# Peak effective diffusivity of a clustering donor

I want the active donor density at which a diffused layer has its largest effective diffusivity, when the donors also form immobile neutral clusters. I write $C$ for the density of isolated, ionised donors, $C_T$ for the total donor density, $n$ for the electron density and $n_i$ for the intrinsic carrier density. All densities are per volume, and fluxes are positive towards increasing $x$.

## Premises

1. The temperature is uniform and constant, so every reaction constant is independent of position and time.
2. A cluster contains $m$ donors and is neutral, with $m$ an integer and $m\ge 2$. It does not move.
3. Cluster formation is in local equilibrium and obeys ideal mass action.
4. Electrons are nondegenerate, so $np=n_i^2$ with $p$ the hole density. The layer is locally neutral, and isolated donors are the only fixed charge that I count.
5. An isolated donor moves by forming a neutral pair with a singly negative vacancy. Pairing is in local equilibrium, and the neutral vacancies have their uniform equilibrium density.
6. The pairs are dilute and fast: I take the limit in which their share of the donors goes to zero while their contribution to transport stays finite.

For the main derivation I also take the extrinsic limit $n_i/C\to0$. Later I restore a finite $n_i$ for $m=2$ to find what this limit costs.

## From the cluster reaction to the total density

The reaction that makes a neutral cluster from $m$ positive donors must also consume $m$ electrons:

$$m\,\mathrm{D}^+ + m\,e^- \rightleftharpoons \mathrm{D}_m .$$

Mass action gives the cluster density as $K C^m n^m$, which defines $K$. Neutrality reads $n=C+p=C+n_i^2/n$, and in the extrinsic limit it becomes $n=C$. The cluster density is then $KC^{2m}$. Each cluster holds $m$ donors, so

$$C_T=C+mKC^{2m}. \tag{1}$$

Since $C_T$ is a density, $K$ has the dimension of density to the power $1-2m$. Differentiation gives

$$\frac{dC_T}{dC}=1+2m^2KC^{2m-1}. \tag{2}$$

One factor $m$ in the second term counts donors per cluster. The factor $2m$ comes from the exponent, in which donors and electrons contribute equally.

The derivative is positive, so $C_T$ increases strictly with $C$. I may therefore describe a state of the layer by either density.

## From the mobile pair to the free-donor diffusivity

The density of negative vacancies is proportional to $n$, because the neutral vacancy density is fixed. Mass action for pairing then gives the pair density

$$P=kCn ,$$

with a constant $k$. A neutral pair feels no electric drift force. With pair diffusivity $d_p$, the donor flux is

$$J=-d_p\frac{\partial P}{\partial x}=-d_pk\,\frac{\partial (Cn)}{\partial x}. \tag{3}$$

Premise 6 means $k\to0$ and $d_p\to\infty$ at fixed product $d_pk$. The pairs then carry the flux without adding a term to (1).

With $n=C$ the flux becomes

$$J=-d_pk\,\frac{\partial C^2}{\partial x}=-2d_pk\,C\,\frac{\partial C}{\partial x}.$$

I define the free-donor diffusivity $D$ by $J=-D\,\partial C/\partial x$ and read off

$$D=\beta C,\qquad \beta=2d_pk. \tag{4}$$

The constant $\beta$ can be tied to the diffusivity at low doping. If $C\ll n_i$, then $n\to n_i$ is uniform and (3) gives a diffusivity $D_i=d_pkn_i$. Hence

$$\beta=\frac{2D_i}{n_i}. \tag{5}$$

The factor 2 arises because the gradient acts on both the donor and the electron density in the product $Cn$.

## The effective diffusivity

Donors are conserved, and the clusters contribute to storage but not to flux:

$$\frac{\partial C_T}{\partial t}=-\frac{\partial J}{\partial x}
=\frac{\partial}{\partial x}\left(D\frac{\partial C}{\partial x}\right).$$

By the chain rule $\partial C/\partial x=(dC_T/dC)^{-1}\,\partial C_T/\partial x$. The equation for the total density is therefore a diffusion equation,

$$\frac{\partial C_T}{\partial t}
=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial C_T}{\partial x}\right),
\qquad D_{\rm eff}=\frac{D}{dC_T/dC}.$$

Inserting (2) and (4), I obtain

$$D_{\rm eff}=\frac{\beta C}{1+2m^2KC^{2m-1}}. \tag{6}$$

The numerator increases with $C$ because more electrons mean more mobile pairs. The denominator increases because a larger part of each added donor increment is stored in clusters.

## Locating the maximum

I abbreviate the cluster term in the denominator as

$$y=2m^2KC^{2m-1},\qquad \frac{dy}{d\ln C}=(2m-1)y .$$

Then $\ln D_{\rm eff}=\ln\beta+\ln C-\ln(1+y)$, and its logarithmic slope is

$$\frac{d\ln D_{\rm eff}}{d\ln C}
=1-\frac{(2m-1)y}{1+y}
=\frac{1-(2m-2)y}{1+y}. \tag{7}$$

The denominator of (7) is positive. The slope vanishes when $(2m-2)y=1$, which is

$$\boxed{\,2m^2KC_*^{2m-1}=\frac{1}{2m-2}\,} \tag{8}$$

Here $C_*$ is the active density at the stationary point. Solving for it gives

$$C_*=\left[4m^2(m-1)K\right]^{-1/(2m-1)}. \tag{9}$$

It remains to show that this is the global maximum. As $C$ goes from zero to infinity, $y$ increases strictly from zero to infinity. The numerator of (7) is therefore positive below $C_*$ and negative above it. So $D_{\rm eff}$ rises up to $C_*$ and falls beyond it, which proves that the maximum is global and unique.

Because $C_T$ increases strictly with $C$, the same state maximises $D_{\rm eff}$ when I regard it as a function of the total density.

The condition $m\ge2$ matters here. If I put $m=1$ in (7), the numerator is 1 for every $C$, and no maximum occurs at finite density. Equation (6) then rises towards one half of $\beta/K$.

## State of the layer at the peak

At the peak $1+y=(2m-1)/(2m-2)$. The largest effective diffusivity is therefore

$$D_{\rm eff}^*=\frac{2m-2}{2m-1}\,\beta C_* . \tag{10}$$

The ratio of clustered to active donors follows from (1):

$$\frac{mKC_*^{2m}}{C_*}=\frac{y}{2m}=\frac{1}{4m(m-1)}.$$

Hence the total density at the peak is

$$C_{T*}=C_*\left[1+\frac{1}{4m(m-1)}\right]. \tag{11}$$

Dividing the clustered density by the total density, and using $4m(m-1)+1=(2m-1)^2$, I find

$$\frac{C_{T*}-C_*}{C_{T*}}=\frac{1}{(2m-1)^2}. \tag{12}$$

This average fraction differs from the fraction of a small added increment that enters clusters. The latter is

$$\frac{d(C_T-C)}{dC_T}=\frac{y}{1+y}=\frac{1}{2m-1}.$$

For $m=2$, one ninth of the donors are clustered at the peak, while one third of an added increment goes into clusters. The effective diffusivity depends on the increment, through $dC_T/dC$. That is why it turns over while eight ninths of the donors are still active.

## Shape around and away from the peak

With $s=C/C_*$, equation (8) gives $y=s^{2m-1}/(2m-2)$. Dividing (6) by (10) removes both material constants:

$$\frac{D_{\rm eff}}{D_{\rm eff}^*}=\frac{(2m-1)s}{2m-2+s^{2m-1}}. \tag{13}$$

To get the curvature at the peak I differentiate (7) once more with respect to $\ln C$. The numerator of (7) vanishes at the peak, so the derivative of its denominator does not contribute:

$$\left.\frac{d^2\ln D_{\rm eff}}{d(\ln C)^2}\right|_*
=-\frac{(2m-2)(2m-1)y}{1+y}=-(2m-2).$$

The negative value confirms the maximum. It also shows that the peak sharpens on a logarithmic density scale as $m$ grows.

The plot below shows (13) for $m=2$, 3 and 4, with each curve scaled to its own $C_*$ and $D_{\rm eff}^*$. All three peak at $C=C_*$, and the peak is narrower for larger $m$, mainly because the fall on the high-density side is steeper.

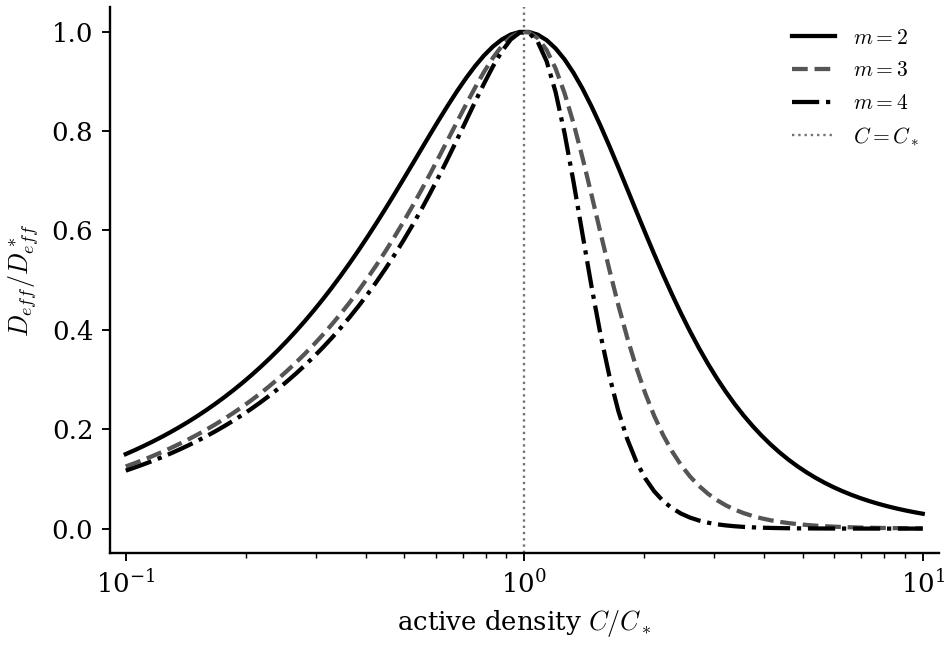

For $s\to0$, equation (6) tends to $\beta C$. For $s\to\infty$ the cluster terms dominate both (1) and (2). Then $C^{2m}\to C_T/(mK)$, and

$$D_{\rm eff}\to\frac{1}{2m^2}\,\frac{\beta}{K}\left(\frac{mK}{C_T}\right)^{(m-1)/m}.$$

For $m=2$ the effective diffusivity thus falls as $C_T^{-1/2}$ at high total density.

There is a direct consequence for a diffused profile. If $C$ decreases continuously from a surface value above $C_*$ to a value below it, the profile passes through $C_*$ at some depth. The largest $D_{\rm eff}$ is then inside the layer, not at its surface.

## Restoring a finite intrinsic density for $m=2$

Now I drop the extrinsic limit but keep the six premises. Let $F=Cn$. Neutrality gives

$$C=n-\frac{n_i^2}{n},\qquad F=n^2-n_i^2 .$$

The flux (3) is $J=-d_pk\,\partial F/\partial x$, and the total density is $C_T=C+2KF^2$. Since $D_{\rm eff}=d_pk\,dF/dC_T$, its reciprocal is

$$\frac{d_pk}{D_{\rm eff}}=\frac{dC}{dF}+4KF
=\frac{1}{2n}+\frac{n_i^2}{2n^3}+4(n^2-n_i^2)K. \tag{14}$$

As a function of $n$ this is strictly convex, since each term that depends on $n$ is convex. Its stationary point is a minimum, and it obeys

$$16Kn^3=1+\frac{3n_i^2}{n^2}. \tag{15}$$

I keep $C_*$ for the extrinsic result, which obeys $8KC_*^3=1/2$ by (8), and set $q=n/C_*$ and $r=n_i/C_*$. Equation (15) becomes

$$q^5-q^2-3r^2=0. \tag{16}$$

The root corresponds to a positive donor density if $q>r$. The slope of (14) at $n=n_i$ is negative when $r^3<4$, so under this condition the minimum lies at $n>n_i$, as required.

For small $r$, I insert $q=1+ar^2+br^4$ into (16). The order $r^2$ gives $3a=3$, so $a=1$. The order $r^4$ gives $3b+9a^2=0$, so $b=-3$. The active density at the peak is then

$$\frac{C}{C_*}=q-\frac{r^2}{q}=1-2r^4+O(r^6). \tag{17}$$

The terms of order $r^2$ cancel. The intrinsic carriers raise $n$ at the peak in second order, but they shift the active density in fourth order.

## Illustration: a model of antimony in silicon

I consider a model of antimony in silicon at 1000 °C with $m=2$. The temperature enters through three assumed parameters:

- cluster constant $K$ = 10⁻⁶¹ cm$^9$,
- intrinsic carrier density $n_i$ = 10¹⁹ cm$^{-3}$,
- low-doping donor diffusivity $D_i$ = 10⁻¹⁵ cm$^2$/s.

The results below belong to this model. For $m=2$, equation (8) reads $8KC_*^3=1/2$. This gives $C_*$ = 8.55 × 10¹⁹ cm$^{-3}$. Equation (11) gives the total density $C_{T*}=9C_*/8$ = 9.62 × 10¹⁹ cm$^{-3}$. With (5) and (10), the peak effective diffusivity is

$$D_{\rm eff}^*=\frac{2}{3}\,\beta C_*=\frac{4D_iC_*}{3n_i},$$

which evaluates to 1.14 × 10⁻¹⁴ cm$^2$/s.

Equations (1) and (6) give the states on either side:

| $C/C_*$ | $C$ (cm$^{-3}$) | $C_T$ (cm$^{-3}$) | $D_{\rm eff}$ (cm$^2$/s) |
|---|---|---|---|
| 1/2 | 4.27 × 10¹⁹ | 4.34 × 10¹⁹ | 8.05 × 10⁻¹⁵ |
| 1 | 8.55 × 10¹⁹ | 9.62 × 10¹⁹ | 1.14 × 10⁻¹⁴ |
| 2 | 1.71 × 10²⁰ | 3.42 × 10²⁰ | 6.84 × 10⁻¹⁵ |

Both neighbouring states have a smaller effective diffusivity than the middle one. In the last row half of the donors are clustered, because (1) gives $C_T/C=2$ at $s=2$.

Finally I check the extrinsic limit with the same parameters. Here $r$ = 0.117, which satisfies $r^3<4$. The root of (16) is $q$ = 1.0132, and the active density at the peak is lower than $C_*$ by a relative amount of 3.5 × 10⁻⁴. The leading estimate $2r^4$ from (17) is 3.7 × 10⁻⁴. Equation (14) gives a peak diffusivity of 1.14 × 10⁻¹⁴ cm$^2$/s, which is 0.44 percent below the extrinsic value. In this model the peak therefore lies at an active density of 8.55 × 10¹⁹ cm$^{-3}$ with the intrinsic carriers included.